\section{Inertial-viscous filling of a via by solder}

A vertical circular via of radius $r$ and length $H$ touches a bath of molten solder at its lower end, $z=0$. Its upper end is open to gas at pressure $p_a$. At time $t$ the solder fills the via up to $z=h(t)$, and the mean axial speed is $v=\dot h$, positive into the via. The aim is to find $h(t)$ when capillary pull, inertia and viscous drag act together.

\subsection{Premises}

\begin{enumerate}
\item The melt is an incompressible Newtonian liquid with constant density $\rho$, viscosity $\eta$ and surface tension $\gamma$.
\item The wall is uniformly wetted with a constant contact angle $\theta<90^\circ$, measured through the liquid. The meniscus is a spherical cap in capillary equilibrium. For volume and momentum it is replaced by a flat front at $z=h$.
\item The wall stress is that of Poiseuille flow at the instantaneous mean speed, along the whole filled length.
\item Gravity is omitted, and the gas ahead of the front stays at $p_a$.
\item At the inlet plane, the pressure force plus the inflow of axial momentum equals the force of the ambient pressure:
\begin{equation}
\int_{z=0}\left(p+\rho w^2\right)dS=\pi r^2p_a ,
\label{eq:inlet}
\end{equation}
where $w$ is the local axial velocity. Viscous normal stresses on the inlet plane and at the front are omitted.
\item Filling starts from an empty via with no momentum in the column: $h\to0$ and $h\dot h\to0$ as $t\to0$.
\end{enumerate}

Premise 5 fixes how the bath feeds the via. For a flat inlet profile it reads $p_{\mathrm{in}}=p_a-\rho v^2$. Its energy cost is worked out below.

\subsection{Forces on the liquid column}

\paragraph{Capillary pull.} A spherical cap that meets the wall at angle $\theta$ has radius of curvature $r/\cos\theta$. By the Young--Laplace law, the liquid pressure behind the meniscus is
\begin{equation}
p_m=p_a-\frac{2\gamma\cos\theta}{r}.
\label{eq:laplace}
\end{equation}

\paragraph{Wall drag.} With $s$ the distance from the axis, the Poiseuille profile of mean speed $v$ is
\begin{equation}
w(s)=2v\left(1-\frac{s^2}{r^2}\right),
\qquad
\int_0^r w\,2\pi s\,ds=\pi r^2v .
\end{equation}
The stress that opposes the flow at the wall is
\begin{equation}
\tau_w=-\eta\left.\frac{dw}{ds}\right|_{s=r}=\frac{4\eta v}{r}.
\end{equation}
It acts on the wetted area $2\pi rh$, so the drag force is $8\pi\eta hv$.

\subsection{Momentum balance}

Take as control volume the liquid between the inlet plane and the moving front. Incompressibility makes the volume flux $\pi r^2v$ the same through every cross-section. The axial momentum of the column is therefore
\begin{equation}
P=\int_0^h\rho\,\pi r^2v\,dz=\rho\pi r^2hv ,
\end{equation}
whatever the shape of the velocity profile. No liquid crosses the front, so momentum enters through the inlet plane alone. The rate of change of $P$ is the inlet term \eqref{eq:inlet}, minus the pressure force at the front, minus the drag:
\begin{equation}
\frac{d}{dt}\left(\rho\pi r^2h\dot h\right)
=\pi r^2p_a-\pi r^2\left(p_a-\frac{2\gamma\cos\theta}{r}\right)-8\pi\eta h\dot h .
\end{equation}
The ambient pressure cancels. Division by $\rho\pi r^2$ gives
\begin{equation}
\frac{d}{dt}\left(h\dot h\right)+A\,h\dot h=B,
\qquad
A=\frac{8\eta}{\rho r^2},
\qquad
B=\frac{2\gamma\cos\theta}{\rho r}.
\label{eq:motion}
\end{equation}
Here $A$ is a rate and $B$ is the square of a speed.

\subsection{Solution}

Equation \eqref{eq:motion} is nonlinear in $h$ but linear in $u=h\dot h$. Multiplication by the integrating factor $e^{At}$ turns it into
\begin{equation}
\frac{d}{dt}\left(e^{At}u\right)=Be^{At}.
\end{equation}
Integration from $0$ to $t$ with $u(0)=0$ yields
\begin{equation}
h\dot h=\frac{B}{A}\left(1-e^{-At}\right).
\label{eq:u}
\end{equation}
Since $h\dot h=\tfrac12\,d(h^2)/dt$, a second integration with $h(0)=0$ gives
\begin{equation}
h^2=\frac{2B}{A}\left[t-\frac{1-e^{-At}}{A}\right].
\label{eq:result}
\end{equation}
The positive root is the position of the front. The formula holds until the front reaches $z=H$.

\subsection{Short and long times}

For $At\ll1$, the expansion $e^{-At}=1-At+\tfrac12A^2t^2-\tfrac16A^3t^3+\dots$ gives
\begin{equation}
h^2=Bt^2\left(1-\frac{At}{3}+\dots\right),
\qquad
h=\sqrt B\,t\left(1-\frac{At}{6}+\dots\right).
\label{eq:short}
\end{equation}
The front starts at the finite speed $\sqrt B$. Viscosity does not enter this speed, because the wetted area on which the drag acts starts from zero.

For $At\gg1$ the exponential dies out, and
\begin{equation}
h^2\simeq\frac{2B}{A}\left(t-\frac1A\right),
\qquad
\frac{h^2}{t}\to\frac{2B}{A}=\frac{r\gamma\cos\theta}{2\eta}.
\label{eq:long}
\end{equation}
The limit is the Washburn law, from which the density has dropped out. Inertia survives as a delay $1/A$ in the time origin.

Both limiting laws place the front too far ahead. For $t>0$ the factor $1-e^{-At}$ in \eqref{eq:u} is smaller than $At$ and smaller than $1$. Integration of these two inequalities gives
\begin{equation}
h^2<Bt^2,\qquad h^2<\frac{2B}{A}\,t .
\label{eq:bounds}
\end{equation}
The time to fill a given length is therefore longer than either limiting law predicts.

The full solution \eqref{eq:result} is compared here with the constant-speed law $h=\sqrt B\,t$ and the Washburn law $h=\sqrt{2Bt/A}$, in the scaled variables $At$ and $Ah/\sqrt B$, which leave no parameter to fix. The front follows the constant-speed law at first and approaches the Washburn law at long times, staying below both throughout. The two limiting laws cross at $At=2$, where the full solution bends from one to the other.

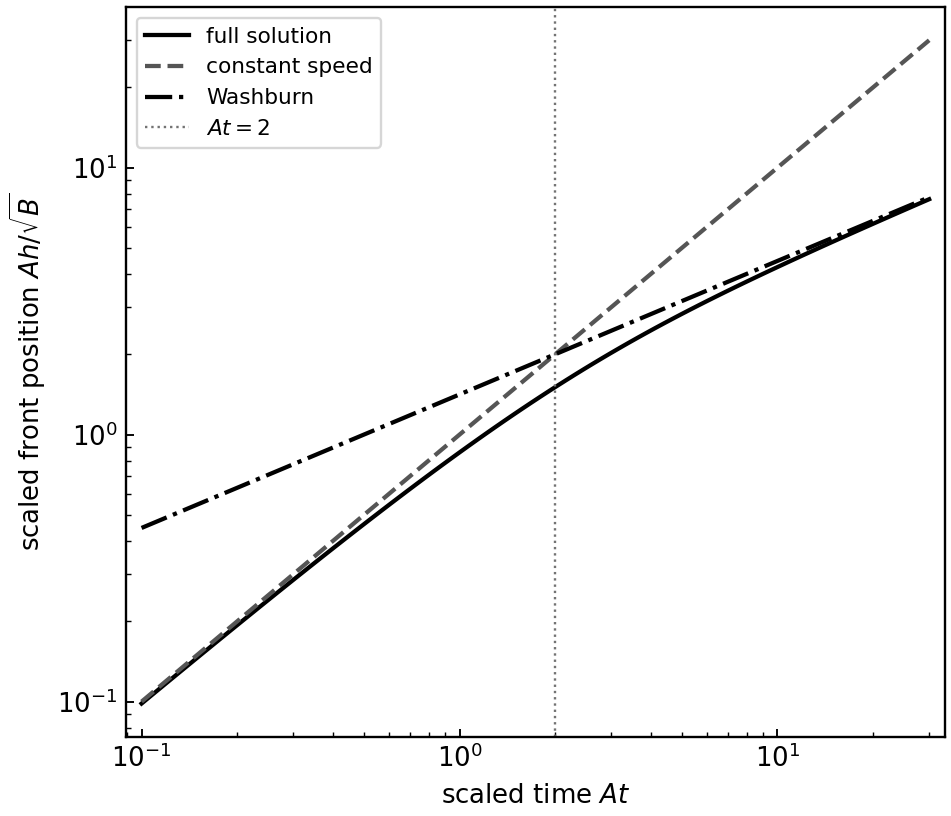

\subsection{What the inlet condition costs}

Consider the start of filling, with drag absent and a flat velocity profile. Premise 5 gives $p_{\mathrm{in}}=p_a-\rho v^2$. The total pressure $p+\tfrac12\rho w^2$ then falls from $p_a$ in the quiescent bath to
\begin{equation}
p_{\mathrm{in}}+\tfrac12\rho v^2=p_a-\tfrac12\rho v^2
\end{equation}
at the inlet. With steady flow in the bath, the drop $\tfrac12\rho v^2$ times the volume flux is the power dissipated at the entrance, $\tfrac12\rho\pi r^2v^3$. The capillary pull delivers the power $\rho\pi r^2Bv$, which equals $\rho\pi r^2v^3$ at $v=\sqrt B$. Half of the capillary work is thus lost at the entrance, and the other half becomes kinetic energy of the column.

A loss-free entrance leads to a different starting speed. Bernoulli's law then sets $p_{\mathrm{in}}=p_a-\tfrac12\rho v^2$, and the drag-free momentum balance becomes
\begin{equation}
\frac{d}{dt}\left(h\dot h\right)=\tfrac12\dot h^2+B .
\end{equation}
Insertion of $h=ct$ gives $c^2=\tfrac12c^2+B$, so $c=\sqrt{2B}$. The starting speed $\sqrt B$ and the solution \eqref{eq:result} therefore belong to the inlet condition \eqref{eq:inlet}, with its entrance loss.

\subsection{Filling time}

With $x=At$, the condition $h=H$ in \eqref{eq:result} reads
\begin{equation}
x-1+e^{-x}=g,\qquad g=\frac{A^2H^2}{2B}.
\label{eq:fill}
\end{equation}
The left side has the derivative $1-e^{-x}>0$ for $x>0$ and rises from zero without bound, so there is one positive root. Set $y=x-1-g$. Then $y=-e^{-x}$, which can be rearranged as
\begin{equation}
ye^{y}=-e^{-(1+g)} .
\end{equation}
For $x>0$ one has $-1<y<0$, which selects the principal branch $W_0$ of the Lambert function. The filling time is
\begin{equation}
t_f=\frac1A\left[1+g+W_0\!\left(-e^{-(1+g)}\right)\right].
\label{eq:tf}
\end{equation}

\subsection{Illustration: SAC305 in a board via}

Take a via of radius 150 $\mu$m through a board of thickness 1.6 mm. The SAC305 melt is represented by a model liquid with assumed density 7000 kg\,m$^{-3}$, assumed viscosity 0.002 Pa\,s, assumed surface tension 0.5 N\,m$^{-1}$ and an assumed contact angle of 40$^\circ$. The results below are those of this model liquid.

The definitions in \eqref{eq:motion} give $A=$ 102 s$^{-1}$ and $B=$ 0.730 m$^2$\,s$^{-2}$. The starting speed is $\sqrt B=$ 0.854 m\,s$^{-1}$. Equation \eqref{eq:fill} has $g=$ 0.0181, and \eqref{eq:tf} gives
\begin{equation}
t_f=1.93\ \mathrm{ms},\qquad At_f=0.197.
\end{equation}
By \eqref{eq:u}, the front arrives at the upper end with speed 0.801 m\,s$^{-1}$.

The two limiting laws give these times for the same length:
\begin{center}
\begin{tabular}{lc}
Law & Filling time (ms)\\
\hline
Constant speed, $H/\sqrt B$ & 1.87\\
Washburn, $AH^2/(2B)$ & 0.178\\
Full solution \eqref{eq:tf} & 1.93
\end{tabular}
\end{center}
Both limiting times are shorter than $t_f$, as \eqref{eq:bounds} requires. The constant-speed time is the closer of the two, so this via fills in the inertial regime of the model.

Two premises can be checked against these numbers. With gravitational acceleration 9.81 m\,s$^{-2}$, the hydrostatic pressure $\rho gH$ of the full column, in which $g$ now denotes that acceleration, is 0.0215 times the capillary pressure $2\gamma\cos\theta/r$. The omitted weight is at most this fraction of the driving force during filling.

The second check concerns the Poiseuille stress. At a fixed pressure gradient, a departure from the parabolic profile obeys $\rho\,\partial_tw=\eta\nabla^2w$ with $w=0$ at the wall. Its slowest axisymmetric mode is $J_0(js/r)$, where $j$ is the first positive zero of $J_0$, and it relaxes in the time
\begin{equation}
\tau=\frac{\rho r^2}{\eta j^2}=13.6\ \mathrm{ms}.
\end{equation}
This is longer than $t_f$, so a parabolic profile has no time to develop from a flat one. The Poiseuille drag thus remains an imposed premise of the illustration. Within the model it lengthens the filling time by the factor $t_f\sqrt B/H=$ 1.03 relative to drag-free filling.